\section*{Thawed Gaussian: equations of motion and spectrum}

\subsection*{1. Premises}

A particle of mass $m$ moves along a coordinate $x$ on the whole real line, with $\hat p=-i\hbar\,\partial_x$. A dot is a time derivative and a star is complex conjugation. The lower electronic state has the potential $m\omega_g^2x^2/2$. The molecule starts in its vibrational ground state,
\begin{equation}
\chi(x)=\Big(\frac{\beta}{\pi\hbar}\Big)^{1/4}e^{-\beta x^2/2\hbar},\qquad \beta=m\omega_g,\qquad E_g=\tfrac12\hbar\omega_g .
\end{equation}
The upper state has a real, smooth potential $V(x)$, bounded below, and the Hamiltonian $H=\hat p^2/2m+V$.

Assume the Born--Oppenheimer separation, a transition dipole independent of $x$, and first order in the light field. By the golden rule, the absorption cross section at photon energy $E$ is proportional to $E$ times a distribution of lines. An eigenstate $|n\rangle$ of $H$ with energy $\epsilon_n$ gives a line of weight $|\langle n|\chi\rangle|^2$ at $\epsilon_n-E_g$. Give each line a Lorentzian of unit area and assumed half-width $\Gamma>0$. The distribution is then
\begin{equation}\label{eq:I}
I(E)=\frac{1}{\pi\hbar}\,\mathrm{Re}\int_0^\infty e^{[i(E+E_g)-\Gamma]t/\hbar}\,C(t)\,dt,\qquad C(t)=\langle\chi|\psi(t)\rangle ,
\end{equation}
where $\psi$ evolves from $\chi$ under $H$. This follows by expanding $\chi$ in the eigenstates and using $\mathrm{Re}\int_0^\infty e^{(i\epsilon-\Gamma)t/\hbar}dt=\hbar\Gamma/(\epsilon^2+\Gamma^2)$.

The \emph{locally quadratic problem} replaces $V$ by its expansion about the mean position $q(t)=\langle x\rangle$:
\begin{equation}\label{eq:loc}
i\hbar\,\partial_t\psi=\Big[\frac{\hat p^2}{2m}+V_{\mathrm{loc}}\Big]\psi,\qquad
V_{\mathrm{loc}}=V(q)+V'(q)(x-q)+\tfrac12V''(q)(x-q)^2 .
\end{equation}
From here on $\psi$ is the solution of \eqref{eq:loc} with $\psi(0)=\chi$, and $C$ and $I$ are computed from it. In equations of motion, $V$, $V'$ and $V''$ are taken at $q$.

\subsection*{2. Result}

The solution is the thawed Gaussian
\begin{equation}\label{eq:psi}
\psi=\exp\Big\{\frac{i}{\hbar}\big[\alpha(x-q)^2+p(x-q)+\gamma\big]\Big\},
\end{equation}
\begin{equation}\label{eq:eom}
\dot q=\frac pm,\qquad \dot p=-V',\qquad
\dot\alpha=-\frac{2\alpha^2}{m}-\frac{V''}{2},\qquad
\dot\gamma=\frac{i\hbar\alpha}{m}+\frac{p^2}{2m}-V ,
\end{equation}
with $q(0)=p(0)=0$ and $\alpha(0)=i\beta/2$. Define $Z$, $P$ and the classical action $S$ by
\begin{equation}\label{eq:lin}
\dot Z=\frac Pm,\qquad \dot P=-V''Z,\qquad \dot S=\frac{p^2}{2m}-V,
\end{equation}
with $Z(0)=1$, $P(0)=i\beta$ and $S(0)=0$. Then
\begin{equation}\label{eq:sol}
\alpha=\frac{P}{2Z},\qquad e^{i\gamma/\hbar}=\Big(\frac{\beta}{\pi\hbar}\Big)^{1/4}Z^{-1/2}e^{iS/\hbar}.
\end{equation}
With $W=(Z-iP/\beta)/2$, the correlation function is
\begin{equation}\label{eq:C}
C=W^{-1/2}\,e^{iS/\hbar+\Phi},\qquad
\Phi=\frac{i\beta Pq^2-2i\beta Zpq-Zp^2}{4\hbar\beta W}.
\end{equation}
The roots of $Z$ and $W$ are continued in $t$ from the value 1 at $t=0$.

The \emph{displaced and distorted harmonic model} has $V=T_e+m\omega^2(x-d)^2/2$ with $d>0$. Put
\begin{equation}
r=\frac{\omega_g}{\omega},\qquad \kappa=\frac{r-1}{r+1},\qquad
s=\frac{m\omega d^2}{2\hbar},\qquad \lambda=(1+\kappa)\sqrt s ,
\end{equation}
so that $|\kappa|<1$. With $\theta=\omega t$, $z=e^{-i\theta}$ and the principal square root,
\begin{equation}\label{eq:G}
C=e^{-iT_et/\hbar-i\theta/2}\,G(z),\qquad
G(z)=\sqrt{\frac{1-\kappa^2}{1-\kappa^2z^2}}\;\exp\Big[-\frac{s(1+\kappa)(1-z)}{1+\kappa z}\Big].
\end{equation}
The spectrum is the progression
\begin{equation}\label{eq:spec}
I(E)=\sum_{n=0}^\infty\frac{F_n\,\Gamma/\pi}{(E-E_n)^2+\Gamma^2},\qquad
E_n=T_e+\tfrac12\hbar(\omega-\omega_g)+n\hbar\omega ,
\end{equation}
\begin{equation}\label{eq:F}
F_n=\frac{F_0}{n!}\Big(\frac\kappa2\Big)^n H_n\Big(\frac{\lambda}{\sqrt{2\kappa}}\Big)^2,\qquad
F_0=\sqrt{1-\kappa^2}\;e^{-s(1+\kappa)} .
\end{equation}
The Hermite polynomials obey $H_{n+1}(u)=2uH_n(u)-2nH_{n-1}(u)$ with $H_0=1$. The ratio $F_n/F_0$ is a polynomial in $\kappa$ and $\lambda$, so \eqref{eq:F} covers either sign of $\kappa$. Its limit at $\kappa=0$ is the Poisson distribution $e^{-s}s^n/n!$.

\subsection*{3. Route 1: substitution and integration}

\paragraph{Matching powers.}
Take \eqref{eq:psi} as a trial form, with real $q$ and $p$, complex $\alpha$ and $\gamma$, and $\mathrm{Im}\,\alpha>0$. Then $|\psi|^2$ is centred at $q$, as \eqref{eq:loc} requires. With $y=x-q$,
\begin{align}
i\hbar\,\partial_t\psi&=-\big[\dot\alpha y^2+(\dot p-2\alpha\dot q)y+\dot\gamma-p\dot q\big]\psi,\\
\frac{\hat p^2}{2m}\psi&=\Big[\frac{(2\alpha y+p)^2}{2m}-\frac{i\hbar\alpha}{m}\Big]\psi .
\end{align}
Equation \eqref{eq:loc} becomes an identity between two quadratic polynomials in $y$. The coefficients of $y^2$, $y$ and 1 give
\begin{align}
-\dot\alpha&=\frac{2\alpha^2}{m}+\frac{V''}{2},\\
2\alpha\Big(\dot q-\frac pm\Big)&=\dot p+V',\\
p\dot q-\dot\gamma&=\frac{p^2}{2m}-\frac{i\hbar\alpha}{m}+V .
\end{align}
The first line is the Riccati equation for $\alpha$. The right side of the second is real and $\mathrm{Im}\,\alpha\neq0$, so its imaginary part gives $\dot q=p/m$. Its real part then gives $\dot p=-V'$. Inserting $\dot q=p/m$ in the third line completes \eqref{eq:eom}.

\paragraph{Linearisation.}
Let $Z$ and $P$ solve \eqref{eq:lin}. The derivative of $Z^*P$ is $|P|^2/m-V''|Z|^2$, which is real. Hence $\mathrm{Im}(Z^*P)$ keeps its initial value $\beta$, and $Z$ cannot vanish. The ratio $\alpha=P/2Z$ starts at $i\beta/2$ and obeys
\begin{equation}
\dot\alpha=\frac{\dot P}{2Z}-\frac{P\dot Z}{2Z^2}=-\frac{V''}{2}-\frac{2\alpha^2}{m},\qquad
\mathrm{Im}\,\alpha=\frac{\beta}{2|Z|^2}>0 .
\end{equation}
It therefore solves the Riccati equation and keeps the trial condition on $\mathrm{Im}\,\alpha$. Since $\alpha/m=\dot Z/2Z$, the last equation of \eqref{eq:eom} integrates to $\gamma=\gamma(0)+S+(i\hbar/2)\ln Z$. This is \eqref{eq:sol}. The density $|\psi|^2$ has unit norm and the standard deviation
\begin{equation}\label{eq:w}
w=|Z|\sqrt{\hbar/2\beta}\,.
\end{equation}

\paragraph{Overlap.}
Put $a=\alpha+i\beta/2=i\beta W/Z$. Since $\mathrm{Im}\,a>0$, $W$ cannot vanish. The integrand of $C$ is
\begin{equation}
\chi\psi=\sqrt{\frac{\beta}{\pi\hbar}}\;Z^{-1/2}\exp\Big\{\frac i\hbar\big[ax^2+(p-2\alpha q)x+\alpha q^2-pq+S\big]\Big\}.
\end{equation}
Use $\int e^{i(ax^2+kx)/\hbar}dx=(i\pi\hbar/a)^{1/2}e^{-ik^2/4a\hbar}$ with $k=p-2\alpha q$. The prefactors combine to $W^{-1/2}$. Apart from $S$, the bracket in the exponent becomes
\begin{equation}
\alpha q^2-pq-\frac{(p-2\alpha q)^2}{4a}=\frac{2i\beta\alpha q^2-2i\beta pq-p^2}{4a}.
\end{equation}
Multiplying by $i/\hbar$ and inserting $\alpha$ and $a$ gives $\Phi$, which proves \eqref{eq:C}.

\paragraph{Harmonic model.}
Here $V''=m\omega^2$, and \eqref{eq:eom} and \eqref{eq:lin} give
\begin{align}
q&=d(1-\cos\theta), & p&=m\omega d\sin\theta,\\
Z&=\cos\theta+ir\sin\theta, & P&=m\omega(ir\cos\theta-\sin\theta),\\
S&=-T_et-\hbar s\sin\theta\cos\theta, & W&=\cos\theta+\tfrac i2(r+r^{-1})\sin\theta .
\end{align}
Insert these in $\Phi$ and use $\sin^2\theta=(1-\cos\theta)(1+\cos\theta)$:
\begin{equation}
\Phi=\frac{s(1-\cos\theta)}{2rW}\big[r^2(1-\cos\theta)(2+\cos\theta)-(1+\cos\theta)(\cos\theta+2ir\sin\theta)\big].
\end{equation}
Adding the oscillating part of $iS/\hbar$ over the same denominator leaves
\begin{equation}
\Phi-is\sin\theta\cos\theta=\frac sW\big[r(1-\cos\theta)-i\sin\theta\big].
\end{equation}
In terms of $z$,
\begin{equation}
W=\frac{1-\kappa^2z^2}{(1-\kappa^2)z},\qquad
r(1-\cos\theta)-i\sin\theta=-\frac{(1-z)(1-\kappa z)}{(1-\kappa)z}.
\end{equation}
The quotient of these gives the exponent of $G$. The real part of $1-\kappa^2z^2$ is positive, so the continued root $W^{-1/2}$ is $e^{-i\theta/2}$ times the principal root in $G$. This proves \eqref{eq:G}.

\paragraph{Spectrum.}
Separating the value at $z=0$ gives $G=F_0(1-\kappa^2z^2)^{-1/2}\exp[\lambda^2z/(1+\kappa z)]$. Mehler's formula at equal arguments reads, for $|\zeta|<1$,
\begin{equation}
\sum_{n=0}^\infty\frac{(\zeta/2)^n}{n!}H_n(u)^2=\frac{1}{\sqrt{1-\zeta^2}}\exp\frac{2u^2\zeta}{1+\zeta}.
\end{equation}
With $\zeta=\kappa z$ and $u^2=\lambda^2/2\kappa$ it yields $G=\sum F_nz^n$, with the coefficients \eqref{eq:F}. Each power $z^n$ inserted in \eqref{eq:I} gives one Lorentzian of \eqref{eq:spec}.

\subsection*{4. Route 2: invariants and ladder operators}

\paragraph{Centre.}
Let $\psi$ be any normalised solution of \eqref{eq:loc} that starts from $\chi$, and define $p=\langle\hat p\rangle$. Ehrenfest's theorem gives
\begin{equation}
\dot q=\frac pm,\qquad \dot p=-V'-V''\langle x-q\rangle=-V' .
\end{equation}
The centre is classical, so \eqref{eq:loc} is a linear equation with known coefficients.

\paragraph{Moving frame.}
Make the unitary change $\psi=e^{i(S+py)/\hbar}\varphi(y,t)$, with $y=x-q$ and $\hat p_y=-i\hbar\,\partial_y$. Then
\begin{equation}
i\hbar\,\partial_t\varphi=\Big[K+\Big(\frac pm-\dot q\Big)\hat p_y+(V'+\dot p)y+\frac{p^2}{2m}+V-p\dot q+\dot S\Big]\varphi ,
\end{equation}
where $K=\hat p_y^2/2m+V''y^2/2$. The linear terms vanish on the classical path. The constant vanishes when $S$ is the action of \eqref{eq:lin}. Thus $\varphi=U(t)\chi$, where $U$ is the propagator of $K$.

\paragraph{Invariant.}
For $J=Z\hat p_y-Py$ with coefficients still free, $[y,\hat p_y]=i\hbar$ gives
\begin{equation}
\partial_tJ+\frac i\hbar[K,J]=\Big(\dot Z-\frac Pm\Big)\hat p_y-(\dot P+V''Z)\,y .
\end{equation}
Setting this to zero produces the equations for $Z$ and $P$ in \eqref{eq:lin}, and makes $J(t)=UJ(0)U^\dagger$. Choose $Z(0)=1$ and $P(0)=i\beta$. Then $J(0)=\hat p_y-i\beta y$ annihilates $\chi$, and so $J(t)$ annihilates $\varphi(t)$.

The commutator $[J,J^\dagger]=2\hbar\,\mathrm{Im}(Z^*P)$ is a number, unchanged by $U$, so $\mathrm{Im}(Z^*P)=\beta$ and $Z\neq0$. The condition $J\varphi=0$ is a first-order differential equation in $y$, with the solution
\begin{equation}\label{eq:phi}
\varphi=N(t)\,e^{i\alpha y^2/\hbar},\qquad \alpha=\frac{P}{2Z},\qquad \mathrm{Im}\,\alpha>0 .
\end{equation}
Also $\mathrm{Re}(W/Z)=\frac12+\mathrm{Im}\,\alpha/\beta>0$, so $W\neq0$.

\paragraph{Amplitude.}
With $\chi$ taken as a function of $y$, define $D=\langle\chi|\varphi\rangle$ and $M=\langle\chi|y^2|\varphi\rangle$. The two annihilation conditions read $\langle\chi|\hat p_y=-i\beta\langle\chi|y$ and $\hat p_y\varphi=2\alpha y\varphi$. Apply them to the matrix elements of $[y,\hat p_y]$ and of $K$:
\begin{equation}
i\hbar D=(2\alpha+i\beta)M,\qquad i\hbar\dot D=\Big(\frac{V''}{2}-\frac{i\alpha\beta}{m}\Big)M .
\end{equation}
Eliminate $M$ and use $P+i\beta Z=2i\beta W$:
\begin{equation}
\dot D=\frac{V''Z-i\beta P/m}{2(P+i\beta Z)}\,D=-\frac{\dot W}{2W}\,D .
\end{equation}
Since $D(0)=1$, $D=W^{-1/2}$. Projecting \eqref{eq:phi} on $\chi$ gives $D=N(\pi\hbar/\beta)^{1/4}(Z/W)^{1/2}$, so $N=(\beta/\pi\hbar)^{1/4}Z^{-1/2}$. This establishes \eqref{eq:psi} and \eqref{eq:sol}. Differentiating $\alpha=P/2Z$ and $\gamma=S-i\hbar\ln N$ with \eqref{eq:lin} gives the last two equations of \eqref{eq:eom}.

\paragraph{Overlap.}
In the original frame the annihilation conditions are
\begin{equation}
\langle\chi|(\hat p+i\beta x)=0,\qquad \big[Z(\hat p-p)-P(x-q)\big]\psi=0 .
\end{equation}
Together they give $\langle\chi|x|\psi\rangle=XC$ and $\langle\chi|\hat p|\psi\rangle=-i\beta XC$, where $X=(Pq-Zp)/(2i\beta W)$. Now vary $q$ and $p$ as free parameters at fixed $\varphi$ and $S$. Since $\partial_q\psi=-(i/\hbar)\hat p\psi$ and $\partial_p\psi=(i/\hbar)(x-q)\psi$,
\begin{equation}
\partial_qC=-\frac{\beta X}{\hbar}\,C=(\partial_q\Phi)\,C,\qquad
\partial_pC=\frac i\hbar(X-q)\,C=(\partial_p\Phi)\,C .
\end{equation}
At $q=p=0$, $\Phi=0$ and $C=De^{iS/\hbar}$. Integrating from that point gives \eqref{eq:C}.

\paragraph{Spectrum.}
For the harmonic model $V_{\mathrm{loc}}=V$ and $H=T_e+\hbar\omega(b^\dagger b+\frac12)$, with
\begin{equation}
b=\sqrt{\frac{m\omega}{2\hbar}}\,(x-d)+\frac{i\hat p}{\sqrt{2m\hbar\omega}} .
\end{equation}
The eigenstates of $b^\dagger b$ give \eqref{eq:spec} with $F_n=|c_n|^2$ and $c_n=\langle n|\chi\rangle$. They also give the first equation of \eqref{eq:G}, with $G(z)=\langle\chi|z^{b^\dagger b}|\chi\rangle=\sum F_nz^n$.

In terms of $b$, the condition $(\hat p-i\beta x)\chi=0$ reads $(b+\kappa b^\dagger+\lambda)\chi=0$. Projection on $\langle n|$ gives
\begin{equation}
\sqrt{n+1}\,c_{n+1}+\lambda c_n+\kappa\sqrt n\,c_{n-1}=0 .
\end{equation}
The substitution $c_n=(-1)^nc_0(\kappa/2)^{n/2}h_n/\sqrt{n!}$ turns this into the Hermite recurrence for $h_n$ at $u=\lambda/\sqrt{2\kappa}$. The ratios $c_n/c_0$ are real, and their squares are the ratios $F_n/F_0$ of \eqref{eq:F}.

To find $G$ and $F_0$, take $0<z\le1$ and write $\langle O\rangle_z=\langle\chi|O\,z^{b^\dagger b}|\chi\rangle/G$. Moving $z^{b^\dagger b}$ through the condition on $\chi$, and taking the adjoint of that condition, gives
\begin{equation}
(b+\kappa z^2b^\dagger+\lambda z)\,z^{b^\dagger b}|\chi\rangle=0,\qquad
\langle\chi|(b^\dagger+\kappa b+\lambda)=0 .
\end{equation}
These are two linear equations for $\langle b\rangle_z$ and $\langle b^\dagger\rangle_z$, and they give $\langle b\rangle_z=-\lambda z/(1+\kappa z)$. With one more factor $b$, on the left of the first and on the right of the second,
\begin{align}
\langle b^2\rangle_z+\kappa z^2\big(\langle b^\dagger b\rangle_z+1\big)+\lambda z\langle b\rangle_z&=0,\\
\langle b^\dagger b\rangle_z+\kappa\langle b^2\rangle_z+\lambda\langle b\rangle_z&=0 .
\end{align}
Eliminating $\langle b^2\rangle_z$ leaves
\begin{equation}\label{eq:dG}
z\frac{d\ln G}{dz}=\langle b^\dagger b\rangle_z=\frac{\kappa^2z^2}{1-\kappa^2z^2}+\frac{\lambda^2z}{(1+\kappa z)^2}.
\end{equation}
Integration from $G(1)=1$ gives the function in \eqref{eq:G}, and $F_0=G(0)$. That function and the series $\sum F_nz^n$ are both analytic in $|z|<1$ and continuous up to $|z|=1$. They therefore agree at $z=e^{-i\theta}$.

\subsection*{5. What each route assumes}

\paragraph{Route 1.}
It assumes the Gaussian form at all times and verifies that the form is preserved. To call this \emph{the} solution, it assumes that the initial-value problem has a unique solution. It uses the Gaussian integral and Mehler's formula, and no eigenstate of the upper oscillator. The line spacing comes from the period of the classical motion. The upper zero-point energy comes from the continued root $W^{-1/2}$, which changes sign in each period.

\paragraph{Route 2.}
It assumes no form for $t>0$. It assumes a unitary propagator $U$ and states smooth and decaying enough for Ehrenfest's theorem and the commutators to apply. The classical centre, the moving frame and the invariance of $J$ hold for any such initial state. The Gaussian shape follows from the single condition $J(0)\chi=0$. The last step uses the oscillator ladder, so it requires a quadratic $V$.

\paragraph{Both.}
Both rest on the premises of Section 1, including the replacement of $V$ by $V_{\mathrm{loc}}$. Let $\Psi=e^{-iHt/\hbar}\chi$ be the solution in the full potential, and suppose $|V'''(x)|\le V_3$ for all $x$. Then
\begin{equation}
i\hbar\,\partial_t(\Psi-\psi)=H(\Psi-\psi)+\big[V(x)-V_{\mathrm{loc}}\big]\psi .
\end{equation}
Taylor's theorem bounds the bracket in modulus by $V_3|y|^3/6$, and the Gaussian has $\langle y^6\rangle=15w^6$. Duhamel's formula, unitarity and the Cauchy--Schwarz inequality give
\begin{equation}
\big|\langle\chi|\Psi\rangle-C\big|\le\|\Psi-\psi\|\le\frac{\sqrt{15}\,V_3}{6\hbar}\int_0^t w(t')^3\,dt' .
\end{equation}
For a quadratic potential $V_3=0$, so the wavepacket, $C$ and the spectrum are exact.

\subsection*{6. A harmonic model of the Na$_2$ A--X band}

The lower state is X and the upper state is A. The coordinate $x$ is the bond length measured from the X minimum, and rotation is left out. The atomic mass is 22.99 amu, and $m$ is half of it. The assumed parameters are $\omega_g/2\pi c=160$ cm$^{-1}$, $\omega/2\pi c=120$ cm$^{-1}$, $T_e/hc=14700$ cm$^{-1}$ and $d=0.55$ \AA. All results below are the model's. The parameters give $r=1.33$, $\kappa=0.143$ and $s=6.19$.

Equation \eqref{eq:dG} and its derivative at $z=1$ give the mean and variance of $n$:
\begin{equation}
\bar n=s+\frac{(r-1)^2}{4r}=6.21,\qquad
v=\frac sr+\frac{(r^2-1)^2}{8r^2}=4.68 .
\end{equation}
The lines thus have their centroid at 15425 cm$^{-1}$ and a standard deviation of 260 cm$^{-1}$. The variance is smaller than the Poisson value $s$ that holds for $\kappa=0$. The table compares the two sets of weights at equal $s$.

\begin{center}
\begin{tabular}{rccc}
$n$ & $E_n/hc$ (cm$^{-1}$) & $F_n$ & $e^{-s}s^n/n!$\\
\hline
0 & 14680 & 0.0008 & 0.0021\\
2 & 14920 & 0.0265 & 0.0393\\
4 & 15160 & 0.1196 & 0.1255\\
6 & 15400 & 0.1823 & 0.1602\\
8 & 15640 & 0.1225 & 0.1095\\
10 & 15880 & 0.0407 & 0.0466\\
12 & 16120 & 0.0069 & 0.0135
\end{tabular}
\end{center}

By \eqref{eq:w}, the packet width grows from 0.0957 \AA{} at $t=0$ to 0.128 \AA{} after a quarter period. At short times $|C|^2=1-v\theta^2+O(\theta^4)$, so the overlap decays on the scale $1/(\omega\sqrt v)=20.4$ fs, which is $\hbar$ over the standard deviation of the line energies. At the outer turning point $z=-1$ and $|C|=e^{-2rs}=\exp(-16.5)$. After the period $2\pi/\omega=278$ fs, $|C|$ returns to 1. These recurrences divide the band into lines spaced by $\hbar\omega$.

The weights $F_n$ of these lines are plotted as points against $n$ for $s=6.19$ and $\kappa=0.143$, with a smooth curve drawn through the Poisson values $e^{-s}s^n/n!$ at the same $s$. The distortion hardly moves the mean, $\bar n=6.21$, but it lowers the variance from 6.19 to 4.68. The central lines are therefore stronger than the Poisson values, and both wings are weaker.

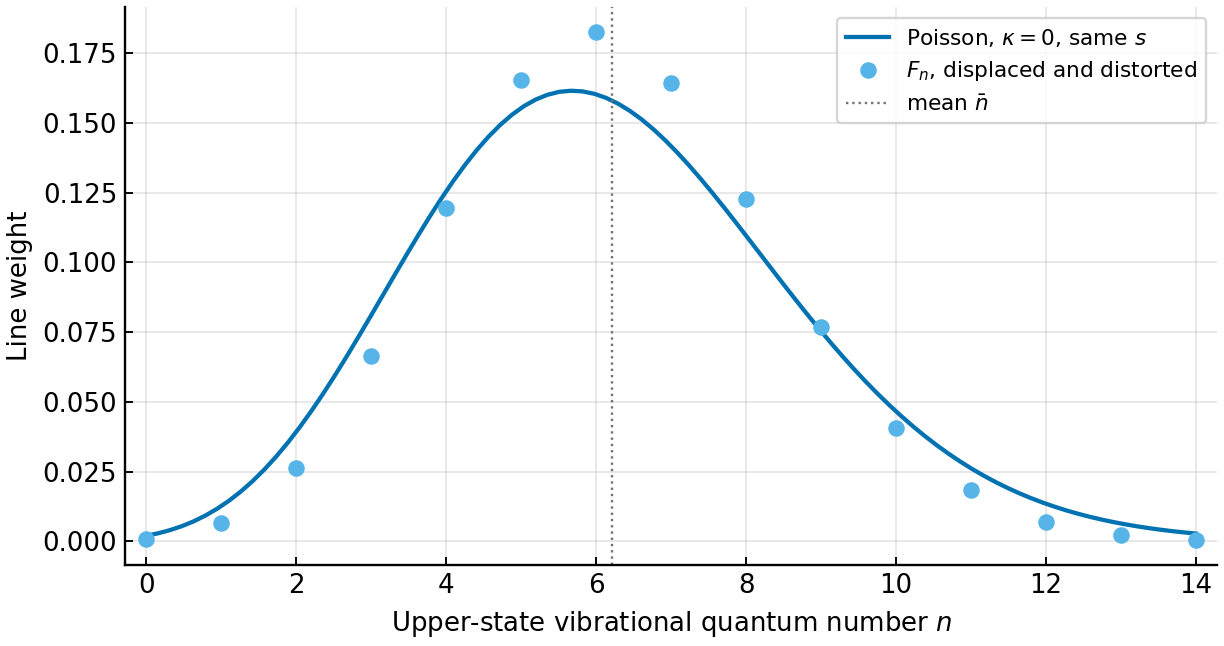

